When does a steady chemical reaction begin to oscillate?
The Brusselator threshold from a trace and a determinant

1. The model and its premises

A model flow cell converts feed species A and B through two intermediates, X and Y, by four irreversible steps:

(1) A → X, rate k1 a
(2) B + X → Y + D, rate k2 b X
(3) 2 X + Y → 3 X, rate k3 X² Y
(4) X → E, rate k4 X

The premises are these.

- Stirring keeps the contents uniform, so concentrations depend on time alone.
- The feed holds the concentrations a and b of species A and B constant.
- X and Y are bound to a catalyst that stays in the cell, so the outflow removes neither. The symbols X and Y also denote their amounts per fluid volume.
- Each step follows the mass-action rate written beside it, counted in reaction events per volume and time. All rate constants and feed concentrations are positive.

Pause and predict: what is the net change in X when step (3) occurs once?

Two X enter and three leave, so X gains one and Y loses one. Adding the contributions of all steps gives

dX/dt = k1 a − k2 b X + k3 X² Y − k4 X
dY/dt = k2 b X − k3 X² Y

2. Two parameters instead of six

Measure time in units of 1/k4 and both intermediates in units of a concentration C:

τ = k4 t, X = C x, Y = C y

Then dx/dτ = (dX/dt)/(k4 C), and likewise for y. The autocatalytic term becomes k3 C³ x² y/(k4 C) = (k3 C²/k4) x² y.

Pause and predict: which choice of C gives this term the coefficient 1?

The choice is C = √(k4/k3). The other terms then define two dimensionless parameters, written in italics in your notes if you wish to separate them from the species names:

A = k1 a/(k4 C) = (k1 a/k4) √(k3/k4)
B = k2 b/k4

From here on, A and B mean these numbers. The rate equations become

x' = A − (B + 1) x + x² y
y' = B x − x² y

where the prime denotes d/dτ. The concentration b enters B but not A, so changing b moves B at fixed A.

3. The steady state

Pause and predict: what happens to the nonlinear terms if you add the two equations?

They cancel, leaving x' + y' = A − x. At a steady state both derivatives vanish, hence x = A. The second equation then reads B A = A² y, and since A > 0 it gives y = B/A. There is one steady state:

(x, y) = (A, B/A)

4. Linearising about it

Let u and v be small departures of x and y from the steady state. To first order, u and v obey a linear system whose coefficients are the partial derivatives of the right-hand sides:

∂x'/∂x = −(B + 1) + 2xy
∂x'/∂y = x²
∂y'/∂x = B − 2xy
∂y'/∂y = −x²

At the steady state xy = B and x² = A². Therefore

u' = (B − 1) u + A² v
v' = −B u − A² v

Call the coefficient matrix J. Its trace T and determinant Δ are

T = (B − 1) − A² = B − 1 − A²
Δ = (B − 1)(−A²) − A² (−B) = A²

Pause and predict: can this steady state become a saddle?

It cannot. A saddle needs real eigenvalues of opposite sign, hence a negative determinant, and here Δ = A² > 0.

5. The stability threshold

The eigenvalues λ of J satisfy

λ² − T λ + A² = 0
λ = T/2 ± √(T²/4 − A²)

If they are real, their product A² is positive, so they share a sign, which is the sign of their sum T. If they are complex, both have real part T/2. In either case the sign of T decides stability.

By the linearisation theorem, which applies when no eigenvalue has zero real part, the steady state is asymptotically stable for T < 0 and unstable for T > 0. In terms of B, stability is lost as B rises through

B_c = 1 + A²

Pause and predict: what are the eigenvalues at B = B_c?

Setting T = 0 leaves λ² = −A², so λ = ±iA. The angular frequency is A in the scaled time τ. You can confirm this without eigenvalues. At threshold, J has rows (A², A²) and (−1 − A², −A²), and direct multiplication gives J² = −A² I, with I the unit matrix. The linear system with initial vector w₀ is then solved by

w(τ) = cos(Aτ) w₀ + (1/A) sin(Aτ) J w₀

because differentiating w gives the same result as multiplying it by J. Every nonzero solution of the linear system repeats after τ = 2π/A.

6. Why this is a Hopf point

The Hopf theorem for a smooth system asks for a simple pair of nonzero imaginary eigenvalues, no other eigenvalue on the imaginary axis, and a real part that crosses zero at nonzero speed as the parameter changes. The pair ±iA is simple, and a two-by-two matrix has no further eigenvalues. Near threshold the real part is T/2, so its derivative with respect to B at fixed A is 1/2.

All conditions hold. A family of small periodic orbits therefore branches from the steady state at B_c, and their period tends to 2π/A as their amplitude tends to zero. These conditions leave open on which side of B_c the orbits lie.

7. Where disturbances spiral

Pause and predict: must the eigenvalues become complex exactly where stability is lost?

No. They are complex when T²/4 < A², which means −A < (B − 1 − A²)/2 < A. Doubling each part and then adding 1 + A² throughout gives

(A − 1)² < B < (A + 1)²

The threshold B_c lies inside this interval, at its midpoint. The steady state is a stable focus between the lower limit and B_c, and an unstable focus between B_c and the upper limit. At B_c itself the linear system is a centre. For positive B outside the closed interval the eigenvalues are real, distinct and of equal sign, so the steady state is a node.

The threshold curve runs midway between the two focus limits, which move apart as A grows. All three are plotted as values of B against A, the only two parameters of the scaled equations. Crossing the middle curve upwards turns a stable focus into an unstable one, while crossing an outer curve exchanges focus and node without changing stability.

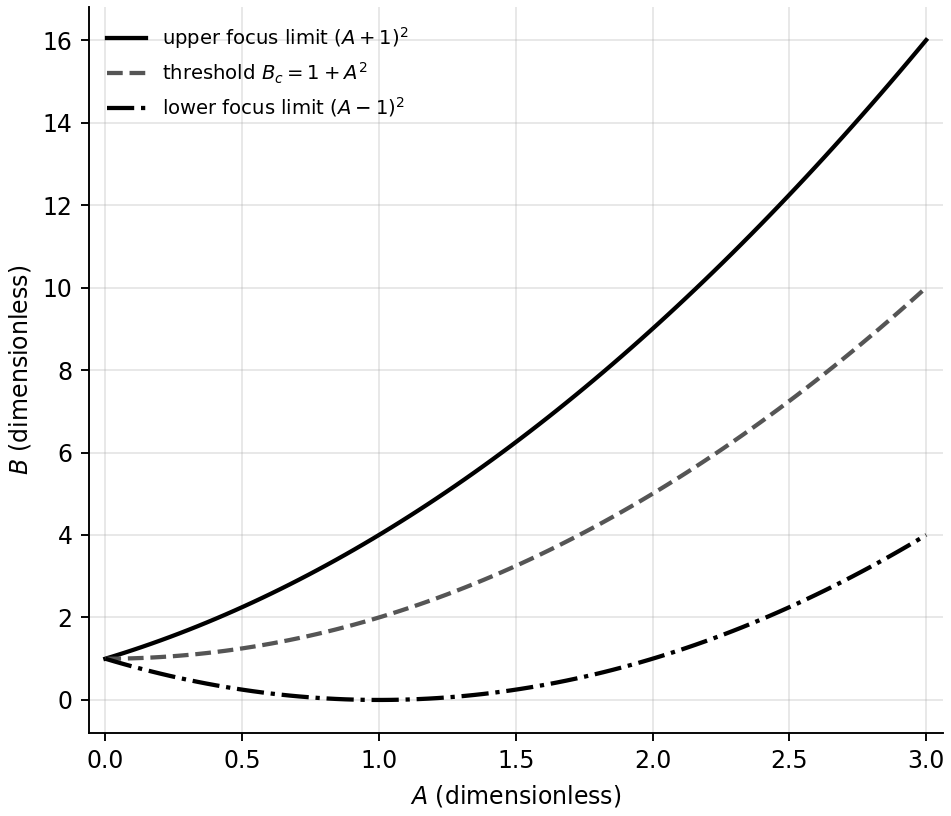

Inside the interval the angular frequency is √(A² − T²/4). Away from threshold this is less than A, so the linear oscillation there is slower than at threshold.

8. Back to rate constants

One unit of τ lasts 1/k4, so rates and frequencies in real time are k4 times their scaled values. The threshold B = 1 + A² becomes

k2 b_c = k4 + k1² a² k3/k4²

and the angular frequency and period at threshold are

ω = k4 A = k1 a √(k3/k4)
P = 2π/(k4 A)

Pause and predict: if you choose P, A, C, a and b_c, are all four rate constants fixed?

They are. Solving the definitions and the threshold condition in turn gives

k4 = 2π/(A P)
k3 = k4/C²
k1 = A C k4/a
k2 = (1 + A²) k4/b_c

9. Numerical illustration: a period of 60 s

Tune the model cell to P = 60 s at threshold. Take the assumed values A = 2 and C = 1 mol/m³, with assumed feed concentrations in the cell of a = 50 mol/m³ and b_c = 100 mol/m³. The four formulas give

k4 = 0.0524 s⁻¹
k3 = 0.0524 m⁶ mol⁻² s⁻¹
k1 = 0.00209 s⁻¹
k2 = 0.00262 m³ mol⁻¹ s⁻¹

The threshold value is B_c = 5.00. The steady concentrations there are X = A C = 2.00 mol/m³ and Y = (B_c/A) C = 2.50 mol/m³.

With the rate constants and a fixed, b is the control. The focus interval, converted by b = k4 B/k2, runs from 20.0 to 180 mol/m³.

Pause and predict: if b is raised to 110 mol/m³, does a small disturbance decay or grow, and is its period longer or shorter than 60 s?

This b lies above b_c and inside the focus interval, so the disturbance grows while it oscillates, with a longer period. Now B = k2 b/k4 = 5.50 and T = B − 1 − A² = 0.500. The linear growth rate is k4 T/2 = 0.0131 s⁻¹, and the period is

2π/(k4 √(A² − T²/4)) = 60.47 s

Over one such period the linear disturbance is multiplied by exp(growth rate × period) = 2.21. At b = b_c the growth rate is zero and the linear period is the chosen 60 s.